\section*{Die Yield under Poisson-Distributed Line Scratches}

\textbf{Student.} I have a density $D$ of polishing scratches and a die of width $w$ and height $h$. Why is the yield not simply $\exp(-Dwh)$?

\textbf{Lecturer.} Because $Dwh$ is the mean number of scratch midpoints on the die, and a scratch with its midpoint outside can still reach in. We need a model that says where scratches lie and how they point.

\begin{itemize}
\item A scratch is a straight segment of zero width. The midpoints form a Poisson process of uniform density $D>0$, which counts whole scratches per unit area.
\item Each scratch has a length $\ell$ with mean $L>0$ and a uniformly distributed direction. Lengths and directions are independent of each other, of the midpoints and of the other scratches. No length exceeds a finite $\ell_{\max}$.
\item The uniformly scratched surface contains every point within $\ell_{\max}/2$ of the die. This is what ignoring wafer-edge effects means here.
\item A die fails if a scratch touches it, and for no other reason. Yield is then the probability that a die is untouched.
\end{itemize}

\subsection*{Problem 1: One length, one direction}

\textbf{Lecturer.} A scratch has length $\ell$ and makes an angle $\theta$ with the side $w$, where $0\le\theta\le\pi/2$. Find the area $a(\ell,\theta)$ of the set of midpoints for which it touches the die.

\textbf{Solution.}

\textbf{Student.} I would draw a border of width $\ell/2$ around the die and take the whole area inside it. What is wrong with that?

\textbf{Lecturer.} Being within $\ell/2$ of the die is necessary, but the scratch must also point the right way. Take $\theta=0$ and a midpoint just above the top side: the scratch runs parallel to that side and misses. So sort the midpoints by lines parallel to the scratch. Let $p$ be the perpendicular offset of such a line. If the line meets the die, it cuts out one chord, of length $c(p)$, because a rectangle is convex.

\textbf{Student.} And the scratch slides along that line. It reaches $\ell/2$ to each side of its midpoint, so the midpoint may lie on the chord or up to $\ell/2$ beyond either end.

\textbf{Lecturer.} That gives a stretch of length $c(p)+\ell$ on each line that meets the die, and nothing on the others. Let $B(\theta)$ be the width of the die measured perpendicular to the scratch. Integration over the offsets gives
\begin{equation}
a(\ell,\theta)=\int\left[c(p)+\ell\right]dp=wh+\ell B(\theta),
\label{eq:slices}
\end{equation}
since the chords together fill the die. The side $w$ has projection $w\sin\theta$ on the perpendicular direction, and the side $h$ has projection $h\cos\theta$. The two projections add between opposite corners, so
\begin{equation}
B(\theta)=w\sin\theta+h\cos\theta .
\label{eq:width}
\end{equation}

\textbf{Student.} How much did my border overcount?

\textbf{Lecturer.} With its rounded corners it has area $wh+\ell(w+h)+\pi\ell^2/4$. Subtracting $a(\ell,\theta)$ leaves
\begin{equation}
\ell\left[w(1-\sin\theta)+h(1-\cos\theta)\right]+\frac{\pi\ell^2}{4},
\end{equation}
which is positive for every $\theta$ in the range.

\subsection*{Problem 2: Random direction and length}

\textbf{Lecturer.} Average $a(\ell,\theta)$ over the scratches of the model.

\textbf{Solution.}

\textbf{Student.} Directions cover half a turn, but you gave me a formula for a quarter turn.

\textbf{Lecturer.} Reflecting the die in its vertical midline leaves it unchanged and sends $\theta$ to $\pi-\theta$. Both quarter turns therefore have the same average, and one suffices:
\begin{equation}
\frac{2}{\pi}\int_0^{\pi/2}\left(w\sin\theta+h\cos\theta\right)d\theta=\frac{2(w+h)}{\pi}.
\label{eq:meanwidth}
\end{equation}
Length and direction are independent, so the mean of $\ell B(\theta)$ is the product of the means. The averaged area is
\begin{equation}
\bar a=wh+\frac{2L(w+h)}{\pi}.
\label{eq:abar}
\end{equation}

\textbf{Student.} I don't trust a formula that knows the mean length alone. Shouldn't a few very long scratches do extra damage?

\textbf{Lecturer.} A longer scratch does touch the die from a larger area of midpoints, because the term $\ell B(\theta)$ in equation (\ref{eq:slices}) grows in proportion to $\ell$. The other term, $wh$, does not depend on $\ell$, so no mean of $\ell^2$ can appear. Lengths spread evenly between $0$ and $2L$ give the same $\bar a$ as scratches that all have length $L$.

\textbf{Student.} And if all scratches run the same way?

\textbf{Lecturer.} Then the directional average drops out and $\bar a$ is replaced by $wh+LB(\theta)$. For a square die,
\begin{equation}
B(\theta)=w(\sin\theta+\cos\theta)=\sqrt2\,w\sin\left(\theta+\frac{\pi}{4}\right),
\end{equation}
which runs from $w$, for scratches parallel to a side, to $\sqrt2\,w$, for scratches along a diagonal. The isotropic value $4w/\pi$ lies between them.

\subsection*{Problem 3: From area to probability}

\textbf{Lecturer.} Find the probability $Y$ that no scratch touches the die.

\textbf{Solution.}

\textbf{Lecturer.} Choose a region of the scratched surface, of finite area $S$, that contains every point within $\ell_{\max}/2$ of the die. A scratch with its midpoint outside this region cannot touch the die. The number $M$ of midpoints inside is Poisson distributed with mean $DS$. Given $M$, the midpoints are independent and uniform over the region.

\textbf{Student.} So a scratch of known length and direction touches the die with probability $a(\ell,\theta)/S$, and averaging gives $\bar a/S$.

\textbf{Lecturer.} Yes. All $M$ scratches must miss, which has probability $(1-\bar a/S)^M$. Summing over $M$ gives
\begin{equation}
Y=\sum_{M=0}^{\infty}e^{-DS}\frac{(DS)^M}{M!}\left(1-\frac{\bar a}{S}\right)^M
=e^{-DS}\,e^{DS-D\bar a}=e^{-D\bar a}.
\label{eq:sum}
\end{equation}
The auxiliary area $S$ has cancelled. With equation (\ref{eq:abar}),
\begin{equation}
Y=\exp\left\{-D\left[wh+\frac{2L(w+h)}{\pi}\right]\right\}.
\label{eq:yield}
\end{equation}

\textbf{Student.} But one scratch can cut through two neighbouring dies. Then their fates are linked. Doesn't that ruin the result?

\textbf{Lecturer.} Equation (\ref{eq:yield}) concerns one die and uses independence between scratches, not between dies. The link shows when we ask about a pair. Let two dies share a side of length $h$, with no gap between them. Both are untouched exactly when their union, a rectangle $2w$ by $h$, is untouched. If the scratched surface also extends far enough around the pair,
\begin{equation}
Y_2=\exp\left\{-D\left[2wh+\frac{2L(2w+h)}{\pi}\right]\right\}
=Y^2\exp\left(\frac{2DLh}{\pi}\right).
\label{eq:pair}
\end{equation}
So $Y_2>Y^2$: the survival of one die raises the chance that its neighbour survives. The mean number of good dies among $N$ dies that each satisfy the premises is still $NY$, because means add without independence.

\subsection*{Problem 4: Comparison with point defects}

\textbf{Lecturer.} Show that $Y$ lies below the point-defect yield $Y_{\mathrm p}=\exp(-Dwh)$ at the same density. Then confirm $\bar a$ by counting how many dies one scratch touches.

\textbf{Solution.}

\textbf{Lecturer.} Dividing the two yields gives
\begin{equation}
\frac{Y}{Y_{\mathrm p}}=\exp\left[-\frac{2DL(w+h)}{\pi}\right]<1,
\label{eq:ratio}
\end{equation}
because $D$, $L$, $w$ and $h$ are positive. The ratio is the probability that no scratch with its midpoint outside the die reaches in.

\textbf{Student.} Now the count, please. I want a route that doesn't slide scratches along chords.

\textbf{Lecturer.} Tile the plane with dies that leave no gaps, and drop one scratch with its midpoint uniform over a die. Its extent along the side $w$ is $\ell\cos\theta$. The grid lines perpendicular to that side are a distance $w$ apart, so the scratch crosses $\ell\cos\theta/w$ of them on average. For the other family the mean is $\ell\sin\theta/h$.

\textbf{Student.} Each crossing takes the scratch into a new die?

\textbf{Lecturer.} Yes, with probability one, since hitting a grid corner exactly has probability zero. A straight scratch cannot return to a convex die that it has left. The number of dies touched is therefore one plus the number of crossings, with mean
\begin{equation}
n=1+\frac{2L}{\pi}\left(\frac1w+\frac1h\right)=\frac{\bar a}{wh}.
\label{eq:count}
\end{equation}
There are $Dwh$ scratch midpoints per die on average, and each scratch touches $n$ dies on average. The mean number of touches per die is their product, $Dwhn=D\bar a$, which is the exponent found in Problem 3.

\subsection*{Problem 5: A square logic die}

\textbf{Lecturer.} A logic die measures 10 mm by 10 mm, and the mean scratch length is 1 mm. Assume a model density of 0.2 scratches per cm$^2$. Find the yield, compare it with the point-defect yield, and find the density allowed by a yield target of 0.9.

\textbf{Solution.}

\textbf{Student.} The die area is 100 mm$^2$. The boundary term $2L(w+h)/\pi$ adds 12.7 mm$^2$, so $\bar a$ is 112.7 mm$^2$. The mean number of scratches touching a die is 0.225, and the yield is 0.798.

\textbf{Lecturer.} The point-defect formula gives 0.819, which is higher by 0.021. Direction matters too. Here are the yields at the same density and mean length, with the two aligned cases taken from Problem 2.

\begin{center}
\begin{tabular}{lcc}
Scratch directions & Mean hit area (mm$^2$) & Yield \\
\hline
Parallel to a side & 110.0 & 0.8025 \\
Isotropic & 112.7 & 0.7981 \\
Along a diagonal & 114.1 & 0.7959
\end{tabular}
\end{center}

\textbf{Student.} For the target I solve equation (\ref{eq:yield}) for the density:
\begin{equation}
D_{\mathrm{allowed}}=-\frac{\ln Y_{\mathrm{target}}}{\bar a}.
\end{equation}
That is 0.0935 per cm$^2$. What if I had used the bare die area?

\textbf{Lecturer.} You would have allowed 0.105 per cm$^2$. At that density equation (\ref{eq:yield}) gives a yield of 0.888, below the target.

The yield falls away from the point-defect value as the mean scratch length grows, most slowly for scratches parallel to a side and fastest for scratches along a diagonal. The curves are drawn for our die of 10 mm by 10 mm, with the density held at the assumed 0.2 scratches per cm$^2$.

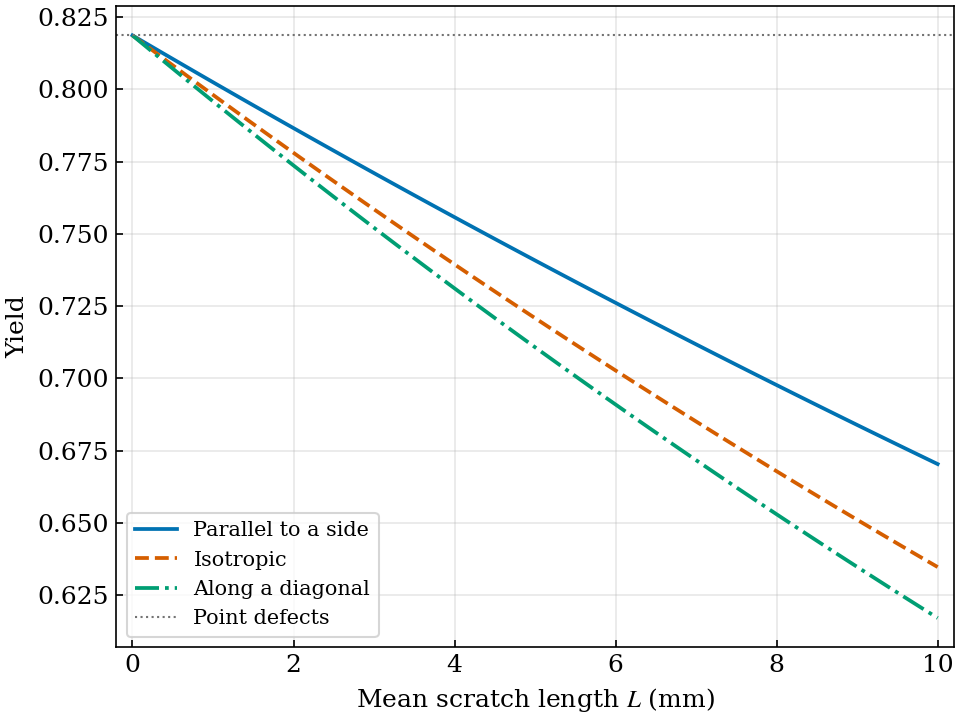

\textbf{Student.} One more objection. Suppose the inspection log splits every scratch into two pieces of half the length. The damage is the same, but I would enter $2D$ and $L/2$. Does the formula survive that?

\textbf{Lecturer.} The boundary term does, because the product $DL$ is unchanged. The area term doubles, and the exponent becomes
\begin{equation}
-D\left[2wh+\frac{2L(w+h)}{\pi}\right].
\end{equation}
For our die this would report a yield of 0.653 instead of 0.798. The error lies in the input: two pieces of one scratch lie end to end, so they are not independent as the Poisson premise requires. Join the pieces first, then count $D$ and measure $L$.

\textbf{Student.} And two neighbouring dies, both good?

\textbf{Lecturer.} Equation (\ref{eq:pair}) gives 0.6452 at the assumed density, against 0.6370 for independent dies. For the single die, the answer is a yield of 0.798, obtained from whole scratches, their mean length and both dimensions of the die.